\section*{Bleaching front in ultraviolet porogen removal}

A spin-on organosilicate film becomes porous when a sacrificial organic phase, the porogen, is removed from its skeleton. If the porogen absorbs the ultraviolet light that decomposes it, it shades the material beneath it, and each part removed lets more light through. We describe this coupling by a model with four premises, which set the range of validity of every result below.

\begin{enumerate}
\item The film is laterally uniform and occupies $0\le z\le L$, with the depth $z$ measured from the illuminated surface. The thickness $L$ is constant.
\item Monochromatic light of photon energy $E_\gamma$ travels along $+z$ from time $t=0$. Its irradiance (power per area) is $I(z,t)$, and $I_0$ is the constant value just inside the surface. The light is neither scattered nor reflected in the film, and the substrate returns none of it. The light field follows the composition of the film without delay.
\item The porogen consists of immobile absorbing units with number density $c(z,t)$ and absorption cross-section $\sigma$. Initially $c=c_0$ at every depth. The skeleton and the decomposition products are transparent.
\item An absorbed photon decomposes the unit that absorbed it with a constant probability $\phi$, the quantum yield. There is no other reaction. The products are volatile and leave the film at once.
\end{enumerate}

\subsection*{Problem 1. The coupled equations}

Write down the equations for $I$ and $c$. Show that the decomposition rate has the form $kIc$, express $k$ through the quantities in the premises, and remove all parameters from the equations by scaling.

\paragraph{Solution.}
A slice of thickness $dz$ contains $c\,dz$ units per area and absorbs the fraction $\sigma c\,dz$ of the light that reaches it. This is the Beer--Lambert law with a local absorption coefficient $\sigma c$:
\begin{equation}
\frac{\partial I}{\partial z}=-\sigma c\,I=-a\,\frac{c}{c_0}\,I,
\qquad a=\sigma c_0 .
\label{eq:beer}
\end{equation}
Here $a$ is the initial absorption coefficient, defined with the natural exponential. The power absorbed per volume is $\sigma cI$, so $\sigma cI/E_\gamma$ photons are absorbed per volume and time. The fraction $\phi$ of them decomposes a unit, which gives
\begin{equation}
\frac{\partial c}{\partial t}=-kIc,
\qquad k=\frac{\phi\sigma}{E_\gamma}.
\label{eq:rate}
\end{equation}
The constant $k$ has the dimension of area per energy. We introduce the scaled variables
\begin{equation}
\zeta=az,\qquad \tau=kI_0t,\qquad u=\frac{c}{c_0},\qquad j=\frac{I}{I_0},
\label{eq:scale}
\end{equation}
and write $\Lambda=aL$ for the initial optical thickness. Equations \eqref{eq:beer} and \eqref{eq:rate} become
\begin{equation}
\frac{\partial j}{\partial\zeta}=-uj,\qquad
\frac{\partial u}{\partial\tau}=-uj,\qquad
j(0,\tau)=1,\qquad u(\zeta,0)=1 .
\label{eq:pair}
\end{equation}

Two edges of the problem can be solved immediately. At $\tau=0$ we have $u=1$, so $j(\zeta,0)=e^{-\zeta}$. At the surface we have $j=1$, so $u(0,\tau)=e^{-\tau}$. The natural length is therefore the initial penetration depth $1/a$, and the natural time is the lifetime $t_0=1/(kI_0)$ of a porogen unit at the surface.

If the lamp output varies with time, the definition $\tau=kH$ with the dose $H=\int_0^t I_0\,dt'$ still gives $d\tau=kI_0\,dt$ and leaves \eqref{eq:pair} unchanged. Two exposures of equal dose thus produce the same porogen profile.

\subsection*{Problem 2. One equation for the optical depth}

Define the optical depth of the porogen that remains above the level $\zeta$,
\begin{equation}
A(\zeta,\tau)=\int_0^\zeta u(\zeta',\tau)\,d\zeta' .
\label{eq:Adef}
\end{equation}
Show that $A$ obeys an ordinary differential equation in time at each fixed depth, and interpret that equation as a count of photons.

\paragraph{Solution.}
The first equation of \eqref{eq:pair} reads $\partial_\zeta\ln j=-u$. Integrating from the surface, where $\ln j=0$, gives
\begin{equation}
j=e^{-A}.
\label{eq:jA}
\end{equation}
The two differential equations in \eqref{eq:pair} have the same right-hand side, so $\partial_\tau u=\partial_\zeta j$. Differentiating \eqref{eq:Adef} under the integral sign and using this equality, we find
\begin{equation}
\frac{\partial A}{\partial\tau}
=\int_0^\zeta\frac{\partial j}{\partial\zeta'}\,d\zeta'
=j-1 .
\label{eq:balance}
\end{equation}
With \eqref{eq:jA} the equation closes:
\begin{equation}
\frac{\partial A}{\partial\tau}=e^{-A}-1,\qquad A(\zeta,0)=\zeta .
\label{eq:Aode}
\end{equation}
Depth now enters as a parameter, through the initial value.

The number of units per area above the depth $z$ is $N=\int_0^z c\,dz'=A/\sigma$. Restoring the dimensions in \eqref{eq:balance} with $k/\sigma=\phi/E_\gamma$ gives
\begin{equation}
\frac{\partial N}{\partial t}=-\phi\,\frac{I_0-I(z,t)}{E_\gamma}.
\label{eq:count}
\end{equation}
The layer loses $\phi$ units, on average, for each photon that enters it and does not come out below. The number of photons it absorbs is fixed by its total content $N$, however that content is distributed in depth. This is why a single equation suffices.

\subsection*{Problem 3. The concentration and the light field}

Solve \eqref{eq:Aode}, obtain $c(z,t)$ and $I(z,t)$, and verify the result in the original equations.

\paragraph{Solution.}
The substitution $w=e^{A}-1$ makes the equation linear:
\begin{equation}
\frac{\partial w}{\partial\tau}=e^{A}\left(e^{-A}-1\right)=-w,
\qquad w(\zeta,0)=e^\zeta-1 .
\end{equation}
Hence $w=(e^\zeta-1)e^{-\tau}$, and
\begin{equation}
A=\ln\!\left[1+(e^\zeta-1)e^{-\tau}\right]=\ln D-\tau,
\qquad D=e^\zeta+e^\tau-1 .
\label{eq:A}
\end{equation}
By \eqref{eq:Adef} the concentration is $u=\partial_\zeta A=e^\zeta/D$, and by \eqref{eq:jA} the irradiance is $j=e^\tau/D$. In the original variables,
\begin{equation}
\boxed{\;\frac{c(z,t)}{c_0}=\frac{e^{az}}{e^{az}+e^{kI_0t}-1}\;}
\label{eq:c}
\end{equation}
and
\begin{equation}
\frac{I(z,t)}{I_0}=\frac{e^{kI_0t}}{e^{az}+e^{kI_0t}-1}.
\label{eq:I}
\end{equation}

To verify these expressions, take logarithms: $\ln u=\zeta-\ln D$ and $\ln j=\tau-\ln D$. Then
\begin{equation}
\frac{\partial\ln u}{\partial\tau}=-\frac{e^\tau}{D}=-j,
\qquad
\frac{\partial\ln j}{\partial\zeta}=-\frac{e^\zeta}{D}=-u,
\end{equation}
which are the two equations \eqref{eq:pair}. At $\tau=0$ we have $D=e^\zeta$, so $u=1$ and $j=e^{-\zeta}$. At $\zeta=0$ we have $D=e^\tau$, so $j=1$ and $u=e^{-\tau}$. Both edge solutions of Problem 1 are recovered. Any continuous solution of \eqref{eq:pair} leads to the same linear equation for $w$, so the solution is unique.

The thickness $L$ does not appear in \eqref{eq:c}. The light travels one way, and the material below a given level has no influence on the material above it.

\subsection*{Problem 4. The moving front}

Show that for $t>0$ the profile \eqref{eq:c} is a fixed shape that moves into the film. Find its position, speed and width, and locate the depth at which decomposition is fastest.

\paragraph{Solution.}
Divide the numerator and the denominator of \eqref{eq:c} by $e^{az}$. For $\tau>0$ the quantity $e^\tau-1$ is positive and can be written as $e^{az_f}$. Then
\begin{equation}
\frac{c}{c_0}=\frac{1}{1+e^{-a(z-z_f)}},
\qquad
z_f(t)=\frac1a\ln\!\left(e^{kI_0t}-1\right).
\label{eq:front}
\end{equation}
This is a logistic step, with depleted material above $z_f$ and porogen-rich material below. Time enters through $z_f$ and nowhere else, so the step moves without changing shape, and the film contains the part of it that lies in $0\le z\le L$. We call $z_f$, where $c=c_0/2$, the position of the front. It enters the film at $\tau=\ln2$ and reaches the substrate at $\tau=\ln(1+e^\Lambda)$.

Taking the factor $e^\tau$ out of the logarithm gives the position and the speed in the form
\begin{equation}
z_f=vt+\frac1a\ln\!\left(1-e^{-\tau}\right),
\qquad
\frac{dz_f}{dt}=\frac{v}{1-e^{-\tau}},
\label{eq:speed}
\end{equation}
where
\begin{equation}
v=\frac{kI_0}{a}=\frac{\phi I_0}{E_\gamma c_0}.
\label{eq:v}
\end{equation}
The speed is $2v$ when the front enters the film and decreases towards $v$ as $\tau$ grows. The cross-section has cancelled from $v$, as the photon count explains. If all the light is absorbed, \eqref{eq:count} removes $\phi I_0\,dt/E_\gamma$ units per area in the time $dt$. A step that advances by $v\,dt$ removes $c_0v\,dt$ units per area. Equating the two gives \eqref{eq:v}.

We define the width $\Delta z$ as the distance between the levels $u=1/10$ and $u=9/10$. By \eqref{eq:front} these lie at $z_f-(\ln9)/a$ and $z_f+(\ln9)/a$, so
\begin{equation}
\Delta z=\frac{2\ln9}{a}.
\label{eq:width}
\end{equation}
The width is independent of the irradiance and of the quantum yield. Both levels lie inside the film during the interval
\begin{equation}
\ln10\le\tau\le\ln\!\left(1+\frac{e^\Lambda}{9}\right),
\label{eq:window}
\end{equation}
which has a positive length if $\Lambda>2\ln9$. We call the porogen strongly absorbing when this inequality holds.

Finally, $1-u=(e^\tau-1)/D$ implies $j=(1-u)/(1-e^{-\tau})$. The local decomposition rate is therefore
\begin{equation}
-\frac{\partial u}{\partial\tau}=uj=\frac{u(1-u)}{1-e^{-\tau}}.
\label{eq:local}
\end{equation}
At a given time this is largest where $u=1/2$, that is, at the front, provided the front is inside the film. Above the front the reaction is limited by the loss of porogen, and below it by the loss of light.

\subsection*{Problem 5. Mean residue and transmission}

Find the mean residual fraction $\bar u$ of porogen and the internal transmittance $T=I(L,t)/I_0$. Relate $T$ to the residue $u_L=c(L,t)/c_0$ at the substrate, and show how $k$ and $a$ follow from $T(t)$.

\paragraph{Solution.}
The mean of $u$ over the thickness is $A(\Lambda,\tau)/\Lambda$. Equations \eqref{eq:A} and \eqref{eq:jA} give
\begin{equation}
\bar u=\frac1\Lambda\ln\!\left[1+(e^\Lambda-1)e^{-\tau}\right],
\qquad
T=e^{-\Lambda\bar u}=\frac{e^\tau}{e^\Lambda+e^\tau-1}.
\label{eq:mean}
\end{equation}
From \eqref{eq:balance} and $kI_0=av$ we obtain the rate of removal,
\begin{equation}
\frac{d\bar u}{dt}=-\frac{v}{L}\,(1-T).
\label{eq:meanrate}
\end{equation}
As long as $T\ll1$, the mean residue falls linearly in time, although each unit reacts by first-order kinetics. The supply of photons sets the rate in this stage. Integrating \eqref{eq:meanrate} gives the fraction $\eta$ of the entering dose that the film has absorbed up to the time $t$:
\begin{equation}
\eta=\frac1t\int_0^t(1-T)\,dt'=\frac{\Lambda(1-\bar u)}{\tau}.
\label{eq:eta}
\end{equation}

At the substrate $1-T=(e^\Lambda-1)/D$ and $u_L=e^\Lambda/D$. Eliminating $D$ leaves
\begin{equation}
u_L=\frac{1-T}{1-e^{-\Lambda}}.
\label{eq:uL}
\end{equation}
The residue at the substrate thus equals the fraction of the light that the film absorbs at that moment, divided by the fraction it absorbed at the start. Dividing $T$ by $1-T$ also removes $D$:
\begin{equation}
\ln\frac{T}{1-T}=kI_0t-\ln\!\left(e^\Lambda-1\right).
\label{eq:logit}
\end{equation}
The left-hand side is a linear function of time. Its slope is $kI_0$, and its intercept $B$ gives $\Lambda=\ln(1+e^{-B})$. With $I_0$ and $L$ known, one transmission curve determines both $k$ and $a$.

\subsection*{Problem 6. The clearing dose}

Call the film cleared when $c\le\varepsilon c_0$ at every depth, with $0<\varepsilon<1/2$. (a) Find the dose required. (b) Compare it with the dose needed if the light kept its initial profile. (c) Find the residue at the substrate if the exposure is stopped when the mean $\bar u$ reaches $\varepsilon$.

\paragraph{Solution.}
(a) Equation \eqref{eq:front} gives $\partial_\zeta u=u(1-u)>0$, so the largest residue is at the substrate. Setting $u_L=\varepsilon$ in \eqref{eq:c} gives $e^\tau-1=e^\Lambda(1-\varepsilon)/\varepsilon$. The scaled clearing time is
\begin{equation}
\tau_c=\ln\!\left(1+\frac{1-\varepsilon}{\varepsilon}\,e^\Lambda\right)
=\Lambda+\ln\frac{1-\varepsilon}{\varepsilon}+\delta,
\label{eq:tauc}
\end{equation}
where, because $\ln(1+x)<x$ for $x>0$,
\begin{equation}
0<\delta=\ln\!\left(1+\frac{\varepsilon\,e^{-\Lambda}}{1-\varepsilon}\right)
<\frac{\varepsilon\,e^{-\Lambda}}{1-\varepsilon}.
\label{eq:delta}
\end{equation}
The clearing time and the clearing dose are
\begin{equation}
t_c=\frac Lv+t_0\left(\ln\frac{1-\varepsilon}{\varepsilon}+\delta\right),
\qquad H_c=I_0t_c=\frac{\tau_c}{k}.
\label{eq:tc}
\end{equation}
The first term of $t_c$ is the time to cross the film at the speed $v$. It corresponds to the dose $c_0LE_\gamma/\phi$, which supplies $1/\phi$ photons for each unit initially present. The second term is the additional time needed for the tail of the step to pass the substrate.

(b) If the irradiance stayed at $j=e^{-\zeta}$, the rate equation would give $u=\exp(-\tau e^{-\zeta})$. The condition $u_L=\varepsilon$ would then be met at
\begin{equation}
\tau_s=e^\Lambda\ln\frac1\varepsilon .
\label{eq:static}
\end{equation}
This grows exponentially with thickness, whereas $\tau_c$ grows linearly apart from the bounded term $\delta$. The difference is the effect of bleaching: since $u<1$ for $\tau>0$, we have $A<\zeta$ and $j>e^{-\zeta}$ everywhere below the surface, and hence $\tau_c<\tau_s$.

(c) Setting $\bar u=\varepsilon$ in \eqref{eq:mean} gives $T=e^{-\varepsilon\Lambda}$. Solving for the scaled time and using \eqref{eq:uL}, we find
\begin{equation}
\tau_m=\ln\frac{e^\Lambda-1}{e^{\varepsilon\Lambda}-1},
\qquad
u_L(\tau_m)=\frac{1-e^{-\varepsilon\Lambda}}{1-e^{-\Lambda}}.
\label{eq:taum}
\end{equation}
Because $u$ increases with depth, $u_L$ exceeds the mean $\varepsilon$, and the film is not yet cleared at $\tau_m$.

\subsection*{Problem 7. A spin-on organosilicate film}

A film of thickness $L=500$~nm is exposed at a vacuum wavelength of $200$~nm with $I_0=50\ \mathrm{mW\,cm^{-2}}$. For the porogen take the assumed model parameters $c_0=2\ \mathrm{nm^{-3}}$, $\sigma=0.01\ \mathrm{nm^2}$ and $\phi=0.01$, and an assumed initial volume fraction $f=0.3$. Assume also that the film has no pores at first and that each decomposed unit leaves its volume empty, so that the mean porosity is $\bar p=f(1-\bar u)$. The results describe this model film.

(a) Characterise the front. (b) Follow the residue, transmittance and porosity through the exposure. (c) Find the time and dose that clear the film to $\varepsilon=0.01$. (d) Find the effect on the clearing time of doubling the thickness, the cross-section or the irradiance.

\paragraph{Solution.}
(a) The photon energy is $E_\gamma=6.20$~eV. Equations \eqref{eq:beer} and \eqref{eq:rate} give a penetration depth $1/a=50$~nm and $k=1.01\ \mathrm{cm^2\,J^{-1}}$. The surface lifetime is $t_0=19.9$~s. The optical thickness $\Lambda=10$ exceeds $2\ln9=4.39$, so the porogen is strongly absorbing in the sense of Problem 4. From \eqref{eq:v} and \eqref{eq:width},
\begin{equation}
v=2.52\ \mathrm{nm\,s^{-1}},\qquad \Delta z=220\ \mathrm{nm}.
\end{equation}
The front enters the film at $t=13.8$~s and reaches the substrate at $t=199$~s. By \eqref{eq:window}, the whole transition zone lies inside the film from $45.7$~s to $155$~s.

(b) Equations \eqref{eq:c} and \eqref{eq:mean} give the following values, in which $u_{L/2}$ is the residual fraction at mid-depth.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (s) & $\tau$ & $u_{L/2}$ & $u_L$ & $\bar u$ & $T$ & $\bar p$\\
\hline
60 & 3.02 & 0.884 & 0.999 & 0.698 & 0.001 & 0.091\\
120 & 6.04 & 0.261 & 0.981 & 0.398 & 0.019 & 0.181\\
180 & 9.06 & 0.017 & 0.719 & 0.127 & 0.281 & 0.262\\
240 & 12.08 & 0.001 & 0.111 & 0.012 & 0.889 & 0.296\\
300 & 15.10 & 0 & 0.006 & 0.001 & 0.994 & 0.300\\
\hline
\end{tabular}
\end{center}

At $t=120$~s the front stands at $z_f=302$~nm. More than half of the porogen has gone, yet the material at the substrate retains more than nine tenths of its initial content. An exposure interrupted at this point leaves a porous upper layer on a porogen-rich lower one.

The residual fraction $c/c_0$ from \eqref{eq:c} is plotted against depth at the first four times of the table, for $1/a=50$~nm and $t_0=19.9$~s. The step keeps its shape, and the front, where a curve crosses $c=c_0/2$, advances by about $150$~nm in each interval of $60$~s. By $t=240$~s the front has passed the substrate, and only the tail of the step remains in the film.

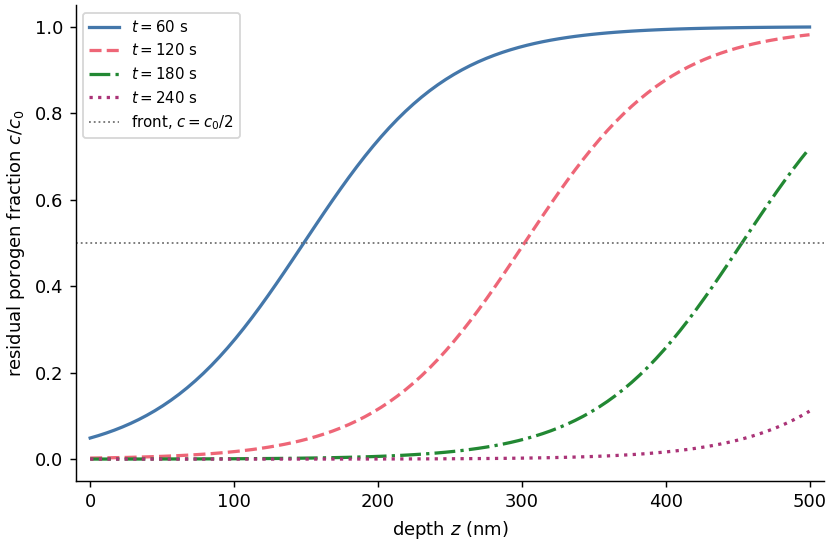

(c) Equation \eqref{eq:tauc} gives $\tau_c=14.6$, and \eqref{eq:tc} gives
\begin{equation}
t_c=290\ \mathrm{s},\qquad H_c=14.5\ \mathrm{J\,cm^{-2}}.
\end{equation}
Crossing the film accounts for $199$~s and the passage of the tail for $91$~s. By \eqref{eq:delta}, the term $\delta$ contributes less than a millisecond. At $t_c$ the transmittance has risen to $T=0.990$, and by \eqref{eq:eta} the film has absorbed the fraction $\eta=0.684$ of the dose. Without bleaching, \eqref{eq:static} would require an exposure $6950$ times as long.

The mean residue reaches $\varepsilon$ earlier, at $t=243$~s. By \eqref{eq:taum} the residue at the substrate is then $u_L=0.0952$, which is $9.5$ times the permitted value.

(d) Doubling the thickness leaves $v$ and $t_0$ unchanged and doubles the crossing time, giving $t_c=489$~s, less than twice the original value. Doubling $\sigma$ at fixed $c_0$ halves both $t_0$ and the width of the front but leaves $v$ unchanged. The clearing time falls to $244$~s, and by \eqref{eq:tc} no increase of $\sigma$ can bring it below $L/v=199$~s. Doubling $I_0$ halves both terms of \eqref{eq:tc}, so the $500$~nm film clears in $145$~s at the same dose of $14.5\ \mathrm{J\,cm^{-2}}$.